\section*{Appendix: Oxide thickness and permittivity from the corner capacitance of a square channel}

\subsection*{Model and data}

A polysilicon channel of square cross-section and side $a$ is enclosed by a silicon dioxide layer and by a gate whose inner surface is a concentric square of side $a+2t$ with parallel faces. The model takes body and gate as ideal conductors with sharp corners, and the oxide as a uniform, isotropic, charge-free dielectric of permittivity $\varepsilon_{\rm ox}=\varepsilon_r\varepsilon_0$. The structure is invariant along the channel, so the potential obeys the two-dimensional Laplace equation. The gate-to-body capacitance per unit channel length is denoted by $c$, and SI units are used.

Table~\ref{tab:data} lists readings, made for the exercise, for a channel of side 50 nm and four companions with the same oxide. Their errors, rounding included, are taken as independent, with zero mean and standard deviation $\sigma=1$ pF/m. The sides are at first taken as free of error. The unknowns are $t$ and $\varepsilon_r$. The parallel-plate value of the body faces, $4\varepsilon_{\rm ox}a/t$, contains them as a ratio, so their separation requires the contribution of the corners.

\begin{table}[h]
\centering
\caption{Capacitance per unit length against body side (data made for the exercise).}
\label{tab:data}
\begin{tabular}{lccccc}
\hline
$a_i$ (nm) & 30 & 40 & 50 & 60 & 70 \\
$c_i$ (pF/m) & 596 & 767 & 940 & 1114 & 1285 \\
\hline
\end{tabular}
\end{table}

\subsection*{The isolated corner}

In the plane $z=x+iy$ let the body fill the quadrant $x>0$, $y<0$, and let the gate surface consist of the half-lines $y=t$, $x\ge -t$ and $x=-t$, $y\le t$. The Schwarz--Christoffel map
\begin{equation}
\frac{dz}{d\zeta}=\frac{t}{\pi\zeta}\sqrt{\frac{\zeta-1}{\zeta+1}},\qquad z(1)=0,
\label{eq:map}
\end{equation}
with the root positive for $\zeta>1$, sends the upper half-plane onto the oxide. The positive real axis becomes the body surface and the negative one the gate surface. At $\zeta=1$ the oxide has the interior angle $3\pi/2$, and at $\zeta=-1$ the angle $\pi/2$. The root tends to $1$ at infinity and to $i$ at the origin, so both arms have width $t$. On the semicircle $\zeta=e^{i\theta}$ the root equals $e^{i\pi/4}\sqrt{\tan(\theta/2)}$ and $dz$ has the constant direction $e^{3\pi i/4}$: this semicircle becomes the diagonal joining the two corners.

With the body at potential $V$ and the gate at zero, the potential is $V(1-\arg\zeta/\pi)$, and the field lines are the semicircles $|\zeta|=\rho$. A conformal map preserves flux, so the oxide between the diagonal and a field line with $\rho>1$ has the capacitance per length
\begin{equation}
c_\rho=\frac{\varepsilon_{\rm ox}}{\pi}\ln\rho .
\label{eq:flux}
\end{equation}
Integration of Eq.~\eqref{eq:map} gives, for $|\zeta|>1$ and with principal branches,
\begin{equation}
z=\frac{t}{\pi}\left[\operatorname{arcosh}\zeta-\arccos\frac1\zeta\right]
=\frac{t}{\pi}\left[\ln\zeta-\frac{\pi\kappa}{2}+r(1/\zeta)\right],
\label{eq:z}
\end{equation}
where
\begin{equation}
\kappa=1-\frac{2}{\pi}\ln2,\qquad
r(w)=\arcsin w+\ln\frac{1+\sqrt{1-w^2}}{2}.
\label{eq:r}
\end{equation}
The field line meets the body at the distance $s=z(\rho)$ from the corner, whence $c_\rho=\varepsilon_{\rm ox}[s/t+\kappa/2-r(1/\rho)/\pi]$. The last term vanishes as $s\to\infty$, and the second face contributes equally by mirror symmetry in the diagonal. The excess over the parallel-plate value of the two body faces is therefore
\begin{equation}
c_{\rm corner}=\varepsilon_{\rm ox}\left(1-\frac{2}{\pi}\ln2\right)=0.559\,\varepsilon_{\rm ox},
\label{eq:corner}
\end{equation}
independent of $t$.

\subsection*{Four corners at a finite distance}

The oxide around the square consists of eight congruent cells. Each is bounded by the body, the gate, a diagonal and the midline of a face, here $x=a/2$, and by symmetry no flux crosses the last two. By Dirichlet's principle the capacitance of a cell cannot decrease when a flux-free boundary is moved outward and the electrodes are extended with it. Two field lines of the isolated corner that lie on opposite sides of the midline therefore bracket this capacitance.

Equation~\eqref{eq:r} gives $wr'(w)=1-(1-w)(1-w^2)^{-1/2}$. The nonzero Taylor coefficients of $(1-w^2)^{-1/2}$ are $\binom{2n}{n}/4^n\le1$, so those of $r$ do not exceed 1 in modulus. Since $r(0)=0$, it follows that $|r|\le1/(\rho-1)$ on the field line $\rho$. Along that line, by Eq.~\eqref{eq:z},
\begin{equation}
x-\frac a2=\frac{t}{\pi}\left[\ln\frac{\rho}{\rho_0}+\operatorname{Re}r\right],\qquad
\rho_0=\exp\left[\frac{\pi}{2}\left(\frac at+\kappa\right)\right].
\end{equation}
For $\rho_0\ge6$ the two lines with $\ln(\rho/\rho_0)=\pm2/\rho_0$ have $\rho\ge\rho_0-2$, hence $|r|\le2/\rho_0$, and lie on opposite sides of the midline. Eight times Eq.~\eqref{eq:flux} then yields
\begin{equation}
c=4\varepsilon_{\rm ox}\left(\frac at+\kappa\right)+\eta,\qquad
|\eta|\le\frac{16\,\varepsilon_{\rm ox}}{\pi\rho_0}.
\label{eq:forward}
\end{equation}

\subsection*{Inversion}

The remainder $\eta$ is dropped in the fit, and its effect is bounded below. Equation~\eqref{eq:forward} is then the straight line $c=Aa+B$, with $A=4\varepsilon_{\rm ox}/t$ and $B=4\kappa\varepsilon_{\rm ox}$, so that
\begin{equation}
\varepsilon_{\rm ox}=\frac{B}{4\kappa},\qquad t=\frac{B}{\kappa A}.
\label{eq:inverse}
\end{equation}
For $N$ readings with mean side $\bar a$ and $S=\sum_i(a_i-\bar a)^2$, least squares gives
\begin{equation}
A=\sum_i u_ic_i,\qquad B=\sum_i\left(\frac1N-\bar a u_i\right)c_i,\qquad u_i=\frac{a_i-\bar a}{S}.
\label{eq:fit}
\end{equation}
Here $N=5$, $\bar a=50$ nm and $S=1000$ nm$^2$. The data give $A=17.25$ pF/(m\,nm) and $B=77.9$ pF/m. The sum of the squared residuals divided by $\sigma^2$ is $\chi^2=2.7$, for three degrees of freedom.

\subsection*{Propagation of random errors}

Let the readings change by $\delta c_i$. To first order, Eqs.~\eqref{eq:inverse} and \eqref{eq:fit} with $B/A=\kappa t$ give
\begin{equation}
\begin{aligned}
\frac{\delta\varepsilon_{\rm ox}}{\varepsilon_{\rm ox}}&=\frac{\delta B}{B}=\frac1B\sum_i\left[\frac1N-\bar a u_i\right]\delta c_i,\\
\frac{\delta t}{t}&=\frac{\delta B}{B}-\frac{\delta A}{A}=\frac1B\sum_i\left[\frac1N-(\bar a+\kappa t)u_i\right]\delta c_i .
\end{aligned}
\label{eq:linear}
\end{equation}
Because $\sum_iu_i=0$ and $\sum_iu_i^2=1/S$, independent errors produce the relative standard deviations
\begin{equation}
\frac{\sigma_\varepsilon}{\varepsilon_{\rm ox}}=\frac{\sigma}{B}\sqrt{\frac1N+\frac{\bar a^2}{S}},\qquad
\frac{\sigma_t}{t}=\frac{\sigma}{B}\sqrt{\frac1N+\frac{(\bar a+\kappa t)^2}{S}},
\label{eq:errors}
\end{equation}
which amount to 2.1\% and 2.3\%. The inferred parameters of the model are
\begin{equation}
\varepsilon_r=3.94\pm0.08,\qquad t=(8.08\pm0.18)\ \mathrm{nm}.
\label{eq:result}
\end{equation}
Both errors are set by $\sigma/B$, where $B$ is the contribution of the four corners and makes up 8.3\% of the capacitance of the 50 nm channel. The square roots express the extrapolation of the line to $a=0$ and to its zero at $a=-\kappa t$, respectively.

The plot below shows the five readings, the fitted line $Aa+B$ and the parallel-plate value $4\varepsilon_{\rm ox}a/t$, both lines for $\varepsilon_r=3.94$ and $t=8.08$ nm. The small gap between the lines is the corner term $B=77.9$ pF/m, which fixes $\varepsilon_{\rm ox}$, and the fitted line, continued formally to negative $a$, reaches zero at $a=-\kappa t=-4.5$ nm, which fixes $t$. Both the intercept and the zero lie far outside the range of the readings, 30 to 70 nm, so a small error in the slope shifts them together.

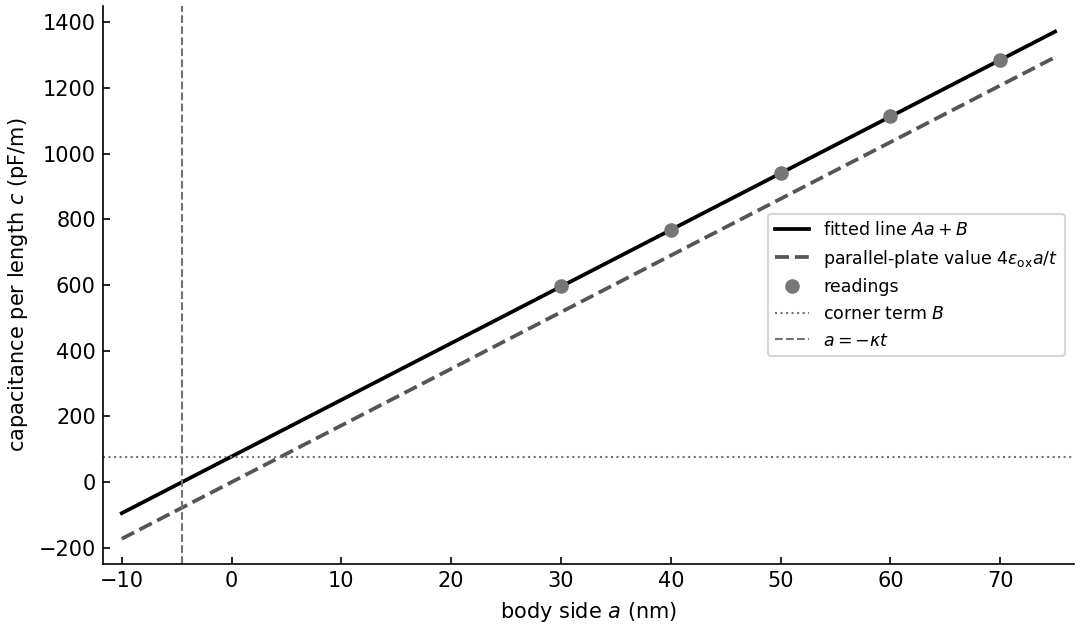

The covariance of the two relative errors in Eq.~\eqref{eq:linear} is $(\sigma/B)^2[1/N+\bar a(\bar a+\kappa t)/S]$, which corresponds to a correlation coefficient of 0.99976. The errors thus largely cancel in the ratio $\varepsilon_{\rm ox}/t=A/4$. Its relative standard deviation is $\sigma/(A\sqrt S)=0.18\%$, less than a tenth of that of either parameter.

Independent errors of the sides, with standard deviation $\sigma_a$, act to first order as errors $-A\,\delta a_i$ of the readings. They replace $\sigma^2$ in Eq.~\eqref{eq:errors} by $\sigma^2+A^2\sigma_a^2$. An assumed $\sigma_a=0.2$ nm raises $\sigma_t$ to 0.66 nm.

\subsection*{Systematic errors}

At the fitted parameters the smallest side has $\rho_0=819$, so the bound in Eq.~\eqref{eq:forward} applies to all five channels and gives $|\eta|\le0.22$ pF/m. Inserting the bound for each side into Eq.~\eqref{eq:linear} and adding the moduli limits the shifts to 0.014 in $\varepsilon_r$ and 0.032 nm in $t$. Each is less than a fifth of the standard deviation in Eq.~\eqref{eq:result}.

A common gain factor in the readings multiplies $A$ and $B$ alike. It multiplies the inferred permittivity by the same factor and leaves the inferred thickness unchanged.

Suppose next that all true sides exceed the tabulated ones by $d$, and that each reading contains a stray capacitance per length $c_p$ independent of $a$. The slope is unchanged and the intercept becomes $B+Ad+c_p$. The inferred values, marked by primes, are then
\begin{equation}
t'=t+\frac{d}{\kappa}+\frac{c_p}{\kappa A},\qquad
\frac{\varepsilon_{\rm ox}'}{\varepsilon_{\rm ox}}=\frac{t'}{t}.
\label{eq:bias}
\end{equation}
The residuals are unchanged, so $\chi^2$ reveals neither offset. The bias in $t$ reaches the standard deviation in Eq.~\eqref{eq:result} at $d=0.10$ nm or at $c_p=1.8$ pF/m. An assumed offset $d=0.5$ nm raises both parameters by $d/(\kappa t)=11\%$. Equation~\eqref{eq:result} therefore rests on the premise $d=c_p=0$.

The readings of Table~\ref{tab:data} were made from the straight line of Eq.~\eqref{eq:forward}, with $d=c_p=0$ and the assumed values $\varepsilon_r=3.9$ and $t=8$ nm, each reading being displaced by less than $\sigma$. The inversion recovers both values within one standard deviation.